\textbf{Student.} I have one electric-dipole line of Eu$^{3+}$ in a silicon oxynitride dielectric. If I raise the refractive index $n$, light slows down. Why shouldn't emission and absorption both simply grow?

\textbf{Lecturer.} Fix the premises first. The host is a model: unbounded, isotropic, transparent, nonmagnetic and free of dispersion. The line joins two nondegenerate states. Its angular frequency $\omega$ and transition dipole $\boldsymbol\mu$ stay fixed while $n$ changes, and orientations are random. Let $L$ be the field at the ion divided by the macroscopic field, and let $A_{\rm vac}$ be the emission rate for the same $\omega$ and $\boldsymbol\mu$ in vacuum.

\textbf{Student.} Where does $n$ enter the emission rate?

\textbf{Lecturer.} In three places. In a volume $V$ the density of modes per unit $\omega$ is $Vn^3\omega^2/(\pi^2c^3)$. The squared vacuum field of one mode is $\hbar\omega/(2\varepsilon_0n^2V)$, because the mode energy also fills the polarised medium. The ion sees that squared field multiplied by $L^2$. Fermi's golden rule, with the orientation average $1/3$, gives
\begin{equation}
A=\frac{2\pi}{\hbar^2}\,\frac{|\boldsymbol\mu|^2}{3}\,
\frac{L^2\hbar\omega}{2\varepsilon_0n^2V}\,
\frac{Vn^3\omega^2}{\pi^2c^3}
=nL^2\,\frac{\omega^3|\boldsymbol\mu|^2}{3\pi\varepsilon_0\hbar c^3}
=nL^2A_{\rm vac}.
\end{equation}

\textbf{Student.} And absorption gets the same factor?

\textbf{Lecturer.} No. A beam of field amplitude $E_0$ carries the intensity $n\varepsilon_0cE_0^2/2$. The cross section is the absorbed power divided by that intensity, so for a narrow line its integral over angular frequency is
\begin{equation}
S=\int\sigma\,d\omega'=\frac{L^2}{n}\,\frac{\pi\omega|\boldsymbol\mu|^2}{3\varepsilon_0\hbar c},
\qquad
\frac{A}{S}=\frac{n^2\omega^2}{\pi^2c^2}.
\end{equation}
The local-field factor cancels in $A/S$. That ratio therefore cannot tell you which $L$ applies.

\textbf{Student.} Then what is $L$?

\textbf{Lecturer.} It depends on the model of the ion's site. In the virtual cavity, the host polarisation continues up to the ion and the field of the near neighbours sums to zero. Lorentz's construction then adds one third of the polarisation divided by $\varepsilon_0$. In the empty cavity, the ion sits in a real spherical hole of index 1, much smaller than the wavelength, and the electrostatic boundary conditions fix the field:
\begin{equation}
L_{\rm v}=\frac{n^2+2}{3},\qquad
L_{\rm e}=\frac{3n^2}{2n^2+1}.
\end{equation}

\subsection*{Change 1: raise the host index, watch emission}

\textbf{Lecturer.} Take assumed indices, from $n_1=1.6$ to $n_2=1.9$. Predict the sign before you calculate.

\textbf{Student.} Both $L_{\rm v}$ and $L_{\rm e}=3/(2+1/n^2)$ rise with $n$, and so does the prefactor $n$. The rate goes up in either model. But how much?

\textbf{Lecturer.} Use the logarithmic slope $s=d\ln A/d\ln n$:
\begin{equation}
s_{\rm v}=\frac{5n^2+2}{n^2+2},\qquad
s_{\rm e}=\frac{2n^2+5}{2n^2+1}.
\end{equation}
Evaluate it at $\bar n=\sqrt{n_1n_2}$, the midpoint in $\ln n$, and estimate the ratio as $(n_2/n_1)^{s(\bar n)}$. This gives 1.80 for the virtual cavity and 1.31 for the empty one.

\textbf{Student.} Now I put both indices into $nL^2$. The ratio $A(n_2)/A(n_1)$ is 1.80 for the virtual cavity and 1.31 for the empty one. The sign is shared, but the virtual cavity responds more strongly.

\subsection*{Change 2: the same step, watch absorption}

\textbf{Student.} A stronger local field must mean stronger absorption. I expect another increase in both models.

\textbf{Lecturer.} You have left out the $1/n$. The empty-cavity factor stays below $3/2$ however large $n$ becomes, whereas $L_{\rm v}$ grows without bound. Compare the slopes of $S$, which are those of $A$ reduced by 2:
\begin{equation}
\frac{d\ln S_{\rm v}}{d\ln n}=\frac{3n^2-2}{n^2+2},\qquad
\frac{d\ln S_{\rm e}}{d\ln n}=\frac{3-2n^2}{2n^2+1}.
\end{equation}
The first is positive for $n\ge1$. The second is negative once $n>\sqrt{3/2}$, which holds throughout your step. The midpoint estimates are 1.27 and 0.928.

\textbf{Student.} The full calculation gives $S(n_2)/S(n_1)=1.27$ for the virtual cavity and 0.928 for the empty one. So one model predicts a gain and the other a loss!

\textbf{Lecturer.} Yes. With $\omega$ and $\boldsymbol\mu$ fixed, the sign of this response separates the two models, although $A/S$ at a single index does not.

The integrated cross section $S$, divided by its value at $n=1$, is plotted against the host index for both cavity models, with $\omega$ and $\boldsymbol\mu$ fixed. Between the marked indices $n_1=1.6$ and $n_2=1.9$ the virtual-cavity curve climbs, while the empty-cavity curve, already past its shallow maximum at $n=\sqrt{3/2}$, falls.

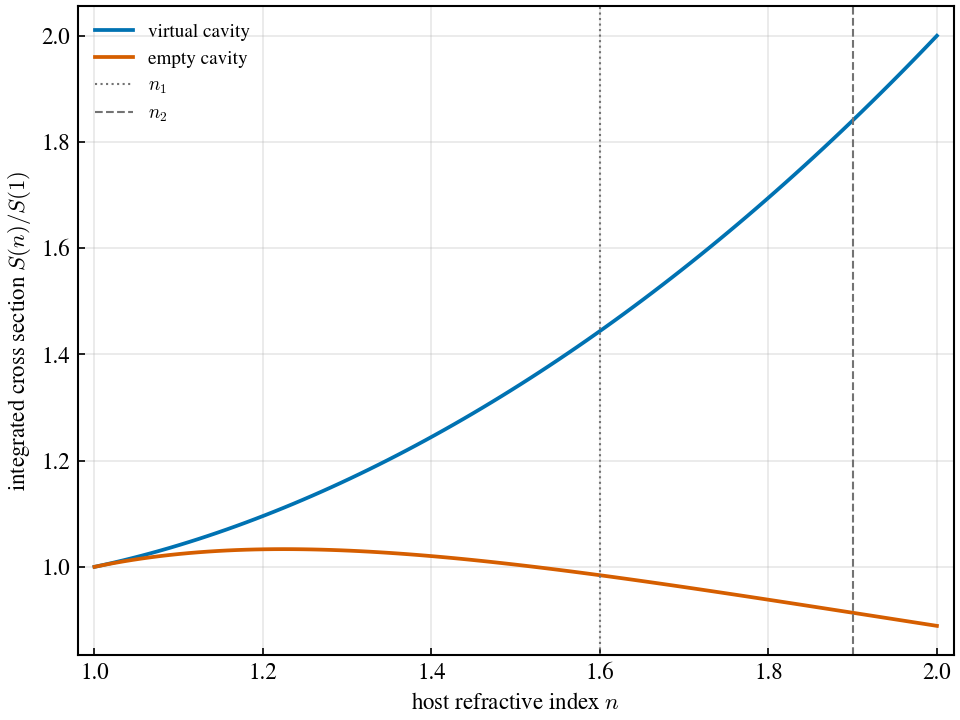

\subsection*{Change 3: put the ion in a sphere, raise the outer index}

\textbf{Student.} Suppose the ion sits in a small dielectric sphere of index $n_p$. Can I replace $L$ by the field ratio for the sphere?

\textbf{Lecturer.} That ratio takes you from the outer medium to the macroscopic field inside the sphere. You still need the step from there to the ion. Let the sphere be much smaller than the wavelength but large on the atomic scale, with the ion at its centre and a virtual cavity around the ion. Then
\begin{equation}
A=n\,(L_pG)^2A_{\rm vac},\qquad
G=\frac{3n^2}{2n^2+n_p^2},\qquad
L_p=\frac{n_p^2+2}{3}.
\end{equation}
For $n_p=n$ this gives $G=1$ and returns the virtual-cavity result for the bulk.

\textbf{Student.} If I raise only the outer index, $L_p$ stays fixed. Writing $G=3/(2+n_p^2/n^2)$ shows that $G$ rises, so the rate rises too.

\textbf{Lecturer.} And the size follows from
\begin{equation}
\left(\frac{\partial\ln A}{\partial\ln n}\right)_{n_p}
=1+\frac{4n_p^2}{2n^2+n_p^2}.
\end{equation}
This slope increases with $n_p$, and at $n_p=1$ it equals $s_{\rm e}$. A sphere with $n_p>1$ must therefore respond more strongly than the empty cavity. For an assumed $n_p=2.0$ and the same step in $n$, the estimate is 1.56.

\textbf{Student.} Direct substitution gives 1.56, between the empty-cavity and virtual-cavity ratios of Change 1.

\subsection*{Change 4: keep the outer index, raise the sphere index}

\textbf{Student.} Here I'm confident. A larger $n_p$ lowers $G$, since the sphere screens the field. The emission rate must fall.

\textbf{Lecturer.} $G$ does fall, but $L_p$ rises. Their product decides:
\begin{equation}
L_pG=\frac{n^2(n_p^2+2)}{2n^2+n_p^2},\qquad
\left(\frac{\partial\ln A}{\partial\ln n_p}\right)_{n}
=\frac{8n_p^2(n^2-1)}{(n_p^2+2)(2n^2+n_p^2)}.
\end{equation}
For $n>1$ the slope is positive, so the rate rises. At $n=1$ the two effects cancel. Hold $n=1.6$ and raise $n_p$ from 2.0 to an assumed 2.4. The slope at the geometric mean of the two sphere indices predicts a factor of 1.18.

\textbf{Student.} Let me separate the pieces. $G^2$ changes by a factor of 0.703, and $L_p^2$ by 1.67. Their product is 1.18. If I had kept $G$ alone, I would have had the wrong sign.

\textbf{Lecturer.} So for each change, list which factors move: the prefactor, which is $n$ for emission and $1/n$ for absorption, and the field factors $L$, or $G$ and $L_p$ for the sphere. The field factors enter squared, so add twice their logarithmic slopes to that of the prefactor. The sum gives the sign and an estimate of the size. Then insert the two end values.